**Two-term Lifshitz Hamaker constant of two bodies across a liquid**

**1. Conventions and result**

Body 1 fills the half-space z < 0, body 2 fills z > D, and liquid 3 fills the gap 0 < z < D. Let G(D) be the interaction free energy per unit area, set to zero at infinite separation. The Hamaker constant A is defined by

G(D) = −A/(12πD²). (1)

A positive A therefore means attraction. The three media share one ultraviolet absorption frequency f, counted in cycles per unit time. Its angular frequency is ω = 2πf, so that ħω = hf. The static relative permittivity of medium j is εj, and nj is its refractive index in the low-frequency limit of the electronic response. For j = 1, 2 define

dj3 = (εj − ε3)/(εj + ε3), sj = √(nj² + n3²), K = (n1² − n3²)(n2² − n3²).

The result to be derived is

A ≈ (3/4) kT d13 d23 + [3hf/(8√2)] K/[s1 s2 (s1 + s2)]. (2)

**2. Premises**

(a) The media are homogeneous, isotropic and nonmagnetic, respond linearly and locally, meet at sharp planar interfaces, and are in equilibrium at temperature T.

(b) Retardation is left out: the speed of light is taken as infinite, so the fields obey electrostatics at each frequency.

(c) The static permittivities are finite and positive, and the liquid contains no mobile ions.

(d) The imaginary frequencies that enter are ξm = 2πmkT/ħ, with m = 0, 1, 2, … At m = 0 the permittivities are the static values εj. At m ≥ 1 the electronic response alone remains, in the form of one undamped oscillator:

εj(iξ) = 1 + (nj² − 1)/(1 + ξ²/ω²), nj > 1. (3)

(e) The sum over repeated reflections is cut after its first term, and the sum over m ≥ 1 is replaced by its leading part for kT ≪ hf. Section 6 derives what these two steps leave out.

**3. Surface modes of the gap**

By premise (b) the potential obeys Laplace's equation in each medium. For a wave vector of length q along the interfaces, the solutions that decay into the bodies have the z-dependence

a exp(qz) in body 1,
b exp(qz) + c exp(−qz) in the liquid,
e exp[−q(z − D)] in body 2.

The potential and the normal component of the displacement are continuous. At z = 0 this gives

a = b + c and ε1 a = ε3 (b − c).

Eliminating a gives (ε1 − ε3) b = −(ε1 + ε3) c, or

c = −Δ13 b, with Δj3 = (εj − ε3)/(εj + ε3)

taken at the frequency concerned. At z = D the conditions are

e = b exp(qD) + c exp(−qD) and −ε2 e = ε3 [b exp(qD) − c exp(−qD)].

Eliminating e gives (ε2 + ε3) b exp(qD) = −(ε2 − ε3) c exp(−qD), or

b = −Δ23 c exp(−2qD).

Inserting the first relation between b and c into the second shows that a nonzero field requires W = 0, where

W = 1 − Δ13 Δ23 exp(−2qD). (4)

This function tends to 1 as D → ∞, which fixes its normalisation.

**4. From the free energy to a double sum**

Under premises (a) and (b), the Lifshitz theorem gives the free energy per unit area as

G(D) = kT Σ′ ∫ d²q/(2π)² ln W(iξm, q).

The sum runs over m = 0, 1, 2, …, and the prime gives the term m = 0 the weight 1/2. Since d²q = 2πq dq after integration over the angle,

G(D) = (kT/2π) Σ′ ∫₀^∞ q ln[1 − xm exp(−2qD)] dq, (5)

where xm = Δ13(iξm) Δ23(iξm). All permittivities on the imaginary axis are positive, so each factor Δ lies between −1 and 1 and |xm| < 1. The logarithm can then be expanded as

ln[1 − xm exp(−2qD)] = −Σ xm^r exp(−2rqD)/r, r = 1, 2, 3, …

Each term needs the integral

∫₀^∞ q exp(−2rqD) dq = 1/(4r²D²).

Hence

G(D) = −[kT/(8πD²)] Σ′ Σ xm^r/r³.

Comparison with definition (1) gives A = 12π · kT/(8π) times the double sum, that is

A = (3/2) kT Σ′ Σ xm^r/r³. (6)

The term r = 1 alone leaves

A ≈ (3/2) kT [x0/2 + S], S = Σ xm over m ≥ 1. (7)

At m = 0 the static permittivities give x0 = d13 d23. The first part of (7) is therefore

A0 = (3/4) kT d13 d23,

which is the first term of (2).

**5. The electronic term**

Set y = ξ/ω. From (3),

εj − ε3 = (nj² − n3²)/(1 + y²),

εj + ε3 = 2 + (nj² + n3² − 2)/(1 + y²) = (2y² + sj²)/(1 + y²).

The factor 1 + y² cancels in the quotient:

Δj3 = (nj² − n3²)/(2y² + sj²). (8)

The frequencies ξm correspond to y = mτ, with

τ = ξ1/ω = 2πkT/(hf).

The sum in (7) therefore becomes

S = Σ K/[(2m²τ² + s1²)(2m²τ² + s2²)], m ≥ 1. (9)

For small τ the points y = mτ lie densely, and the leading part of S is an integral divided by the spacing:

S ≈ (K/τ) J, J = ∫₀^∞ dy/[(2y² + s1²)(2y² + s2²)].

For s1 ≠ s2, partial fractions give

1/[(2y² + s1²)(2y² + s2²)] = [1/(2y² + s1²) − 1/(2y² + s2²)]/(s2² − s1²).

With ∫₀^∞ dy/(2y² + s²) = π/(2√2 s), it follows that

J = [π/(2√2)] (1/s1 − 1/s2)/(s2² − s1²).

Since 1/s1 − 1/s2 = (s2 − s1)/(s1 s2) and s2² − s1² = (s2 − s1)(s2 + s1),

J = π/[2√2 s1 s2 (s1 + s2)]. (10)

Both sides are continuous at s1 = s2, so (10) holds there as well.

The prefactor follows from the definition of τ:

(3/2) kT/τ = (3/2) kT · hf/(2πkT) = 3hf/(4π).

The temperature cancels, and the electronic part of A is

Ae = [3hf/(4π)] K J = [3hf/(8√2)] K/[s1 s2 (s1 + s2)]. (11)

The sum A0 + Ae is the result (2).

**6. What the two approximations leave out**

*Sum against integral.* Define pj = sj/(√2 τ). Each denominator in (9) is then 4τ⁴(m² + p1²)(m² + p2²). The same partial fractions, together with the series

Σ 1/(m² + p²) = (π/2p) coth(πp) − 1/(2p²), m ≥ 1,

and the identity coth(πp) = 1 + 2/[exp(2πp) − 1], give

S = KJ/τ − xe/2 + E, xe = K/(s1² s2²), (12)

E = {πK/[4τ⁴(p2² − p1²)]} {1/(p1[exp(2πp1) − 1]) − 1/(p2[exp(2πp2) − 1])}.

For s1 = s2 the limit of E is taken. The quantity xe is the product Δ13 Δ23 that follows from (8) at y = 0. As τ → 0, both pj grow as 1/τ, and E vanishes faster than any power of τ. The integral thus leaves out the contribution −(3/4) kT xe and the contribution (3/2) kT E. The size of the first relative to Ae is

(3/4) kT xe/Ae = 2√2 (kT/hf)(1/s1 + 1/s2), (13)

for K ≠ 0. This ratio tends to zero with kT/hf, which justifies the integral as the leading part of S.

*Repeated reflections.* The terms r ≥ 2 at zero frequency add

R0 = (3/4) kT [Li₃(x0) − x0], Li₃(x) = Σ x^r/r³. (14)

For m ≥ 1, the inequality |Σ x^r/r³| ≤ x² [ζ(3) − 1] holds for the sum over r ≥ 2, because |x| < 1. By (8), |xm| decreases with m and stays below |xe|, so xm² ≤ |xe||xm|. The decrease also gives Σ|xm| ≤ |K|J/τ for the sum over m ≥ 1. The electronic terms with r ≥ 2 therefore add a contribution Re with

|Re| ≤ [ζ(3) − 1] |xe| |Ae|. (15)

The double sum (6) is thus A0 + Ae − (3/4) kT xe + (3/2) kT E + R0 + Re.

**7. Signs and the case of equal bodies**

The denominators in (2) are positive, so the signs follow from the differences. The zero-frequency term is negative when ε3 lies between ε1 and ε2, and the electronic term is negative when n3 lies between n1 and n2. Exchanging bodies 1 and 2 leaves A unchanged.

For equal bodies, s1 = s2 and s1 s2 (s1 + s2) = 2s1³. Equation (2) becomes

A ≈ (3/4) kT d13² + [3hf/(16√2)] (n1² − n3²)²/(n1² + n3²)^(3/2).

Neither term can be negative. Within (2), equal bodies do not repel each other across any liquid.

**8. Force on a spherical particle**

Let a sphere of radius R face a plane at closest distance D, with D ≪ R. The Derjaguin approximation replaces the sphere near contact by the paraboloid z = D + ρ²/(2R), where ρ is the distance from the axis, and adds the pressures of locally parallel surfaces. The pressure is P(z) = −dG/dz, counted positive for repulsion. Since ρ dρ = R dz,

F = ∫₀^∞ 2πρ P dρ = 2πR ∫_D^∞ P dz = 2πR G(D).

With (1) this gives

F = −AR/(6D²). (16)

**9. Illustration: alumina particle and silica film across water**

The following model represents an alumina particle (1), a silica film (2) and water (3) at T = 298 K. All material parameters are assumed, so the results belong to the model. The common absorption frequency is assumed to be f = 3 × 10¹⁵ s⁻¹.

| Medium | assumed ε | assumed n |
|---|---|---|
| 1, particle | 10 | 1.75 |
| 2, film | 4 | 1.45 |
| 3, liquid | 80 | 1.33 |

*Zero-frequency term.* The static factors are d13 = −0.778 and d23 = −0.905. Both are negative because the liquid has the largest static permittivity, and their product is x0 = 0.704. Hence

A0 = (3/4) kT x0 = 2.17 × 10⁻²¹ J.

*Electronic term.* The square roots are s1 = 2.20 and s2 = 1.97, and the numerator is K = 0.432. Hence

Ae = [3hf/(8√2)] K/[s1 s2 (s1 + s2)] = 1.26 × 10⁻²⁰ J.

*Sum.* The Hamaker constant of the model is

**A = A0 + Ae = 1.48 × 10⁻²⁰ J,**

or 3.60 kT. It is positive, so the particle is attracted to the film. The zero-frequency term supplies 14.7 percent of it.

The electronic term Ae is negative only while n3 lies between n2 and n1, and over part of this interval it outweighs the positive A0, so that A is negative and the particle is repelled. The curves show A and its two terms from (2), in units of kT, against the refractive index n3 of the liquid. The temperature, f, the three static permittivities, n1 = 1.75 and n2 = 1.45 are held at their values in the model.

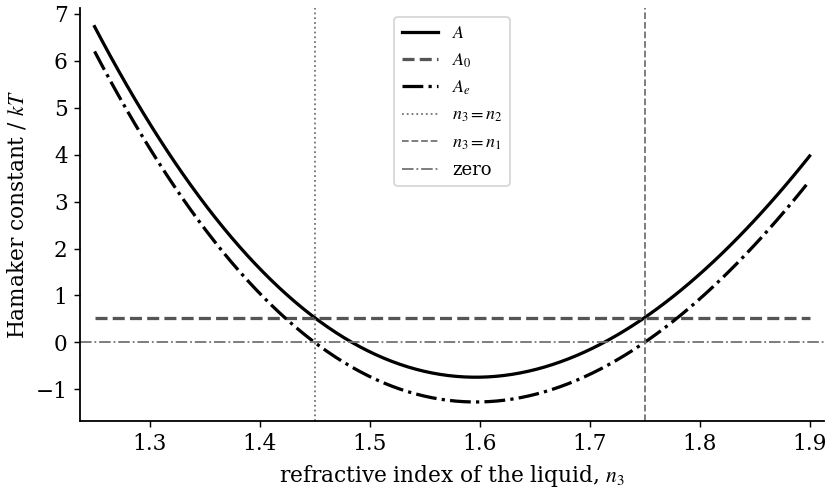

*Remainders.* The spacing parameter is τ = 0.0130. The integral leaves out −(3/4) kT xe = −7.12 × 10⁻²³ J. The smaller of the exponents 2πpj in E is 672, and E does not affect the printed figures. Repeated reflections at zero frequency add R0 = 2.50 × 10⁻²² J. Those at m ≥ 1 add a positive amount of at most 5.89 × 10⁻²³ J by (15). The double sum (6) of the same model therefore lies between 1.498 × 10⁻²⁰ J and 1.504 × 10⁻²⁰ J. The two-term value is lower than this sum by at most 1.6 percent of the upper bound.

*Force.* For a particle radius of 50 nm and a gap of 1 nm, equation (16) gives an attractive van der Waals force of magnitude

AR/(6D²) = 1.23 × 10⁻¹⁰ N.